\section*{Satellite decay from interdiffusion: a two-mode model}

Annealing a Si/SiGe superlattice smooths its composition profile and weakens its diffraction satellites. Two cosine modes are the fewest that show how the decay depends on satellite order.

\subsection*{Premises}

The Ge fraction $x_0+\delta x(z,t)$ has mean $x_0$ and period $L$ along the growth direction $z$. With $k=2\pi/L$ and a constant interdiffusivity $D$,
\begin{equation}\label{eq:diff}
\frac{\partial\,\delta x}{\partial t}=D\,\frac{\partial^2\delta x}{\partial z^2}.
\end{equation}
The plane at position $z$ of the average lattice has a scattering strength proportional to $1+\beta\,\delta x$. Its displacement $u$ has zero mean and obeys $\partial u/\partial z=\eta\,\delta x$; $\beta$ and $\eta$ are constants. A period contains many planes, so we integrate over them.

Satellite $n\neq0$ lies at $q_n=G+nk$, where $G$ is a Bragg wavevector of the average lattice. In kinematic scattering its intensity is $I_n\propto|A_n|^2$, with
\begin{equation}
A_n=\frac1L\int_0^L(1+\beta\,\delta x)\,e^{iq_nu}\,e^{inkz}\,dz .
\end{equation}
We take the modulation to be weak and keep first order in $\delta x$:
\begin{equation}\label{eq:amp}
A_n=\frac1L\int_0^L(\beta\,\delta x+iq_nu)\,e^{inkz}\,dz .
\end{equation}

\subsection*{Two modes}

Keep the two lowest harmonics of a stack with equally thick layers:
\begin{equation}
\delta x=a_1(t)\cos kz+a_3(t)\cos 3kz .
\end{equation}
The cosines are orthogonal, so Eq.~\eqref{eq:diff} separates into $\dot a_n=-Dn^2k^2a_n$, giving
\begin{equation}
a_n(t)=a_n(0)\,e^{-Dn^2k^2t},\qquad n=1,3.
\end{equation}
The displacement is $u=(\eta/k)\,(a_1\sin kz+\tfrac13a_3\sin3kz)$. Equation~\eqref{eq:amp} then yields
\begin{equation}
A_n=\tfrac12B_n\,a_n(t),\qquad B_n=\beta-\frac{q_n\eta}{nk}.
\end{equation}
The factor $B_n$ is independent of time and cancels in the intensity ratio. Squaring doubles the exponent, so for $I_n(0)\neq0$
\begin{equation}\label{eq:result}
\boxed{\ln\frac{I_n(t)}{I_n(0)}=-\frac{8\pi^2n^2Dt}{L^2}=-\frac{t}{\tau_n}},\qquad
\tau_n=\frac{L^2}{8\pi^2n^2D}.
\end{equation}

\subsection*{General profile}

For any periodic profile define
\begin{equation}\label{eq:cn}
c_n=\frac1L\int_0^L\delta x\,e^{inkz}\,dz .
\end{equation}
Inserting Eq.~\eqref{eq:diff} and integrating by parts twice gives $\dot c_n=-Dn^2k^2c_n$. One integration by parts in Eq.~\eqref{eq:amp} gives $A_n=B_nc_n$. Equation~\eqref{eq:result} therefore holds for every satellite with $I_n(0)\neq0$, given constant $D$, kinematic scattering and first order in $\delta x$. The two-mode model, with $c_n=a_n/2$, reproduces it exactly because neither linear equation couples different harmonics.

\subsection*{Numbers}

Take $L=10$~nm and an anneal of $10$~h at $800\,^{\circ}$C. We assume $D=1.0 \times 10^{-19}$~cm$^2$/s at this temperature, so the results belong to the model.

For comparison, take initially abrupt Si and SiGe layers, each $L/2$ thick, with Ge fraction $x_L$ in the alloy. Equation~\eqref{eq:diff} is solved by
\begin{equation}\label{eq:erf}
x_0+\delta x=\frac{x_L}{2}\sum_{j=-\infty}^{\infty}\left[\operatorname{erf}\frac{z-jL+L/4}{2\sqrt{Dt}}-\operatorname{erf}\frac{z-jL-L/4}{2\sqrt{Dt}}\right].
\end{equation}
The last column below is $|c_n(t)/c_n(0)|^2$, from numerical integration of this profile in Eq.~\eqref{eq:cn}.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & $\tau_n$ (h) & $I_n(t)/I_n(0)$, two modes & $I_n(t)/I_n(0)$, abrupt layers\\
\hline
1 & $35.2$ & $0.7526$ & $0.7526$\\
3 & $3.91$ & $0.07744$ & $0.07744$\\
\hline
\end{tabular}
\end{center}

The two columns of ratios agree, and the third satellite decays nine times as fast as the first. Plotted as $n^{-2}\ln[I_n(t)/I_n(0)]$ against $t$, all orders fall on one line of slope $-8\pi^2D/L^2$. This slope gives $D$ from $L$ without knowledge of the initial profile, $\beta$ or $\eta$.

The intensity ratio $I_n(t)/I_n(0)$ is plotted on a logarithmic axis against anneal time for $L=10$~nm and the assumed $D=1.0 \times 10^{-19}$~cm$^2$/s. Without the factor $n^{-2}$ each order has its own straight line, nine times as steep for $n=3$ as for $n=1$. The third satellite falls to $1/e$ at $\tau_3=3.91$~h, the first only at $\tau_1=35.2$~h.

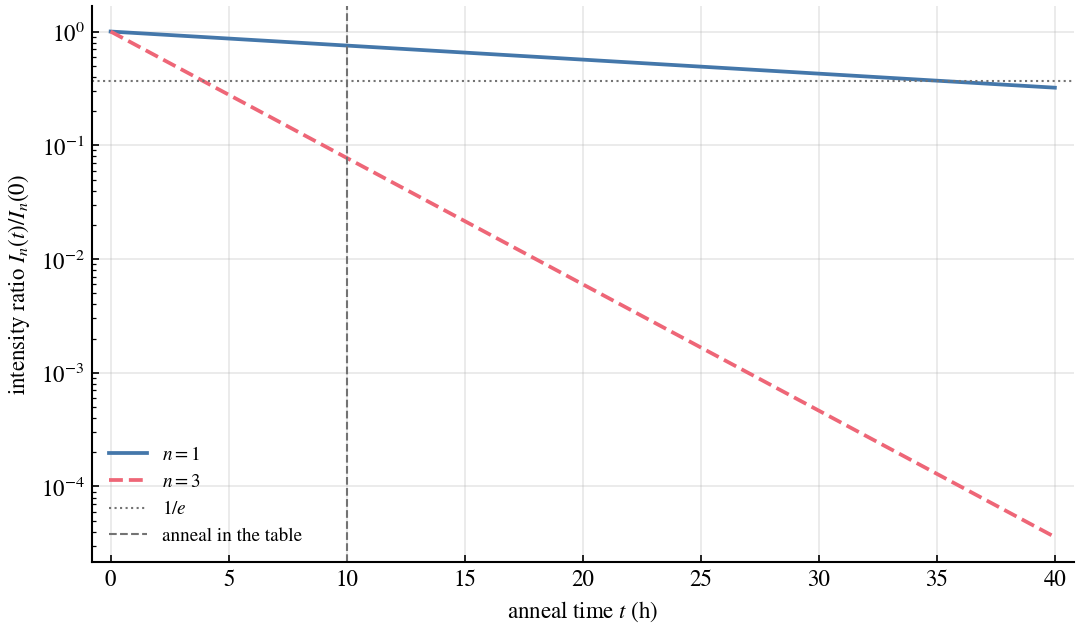

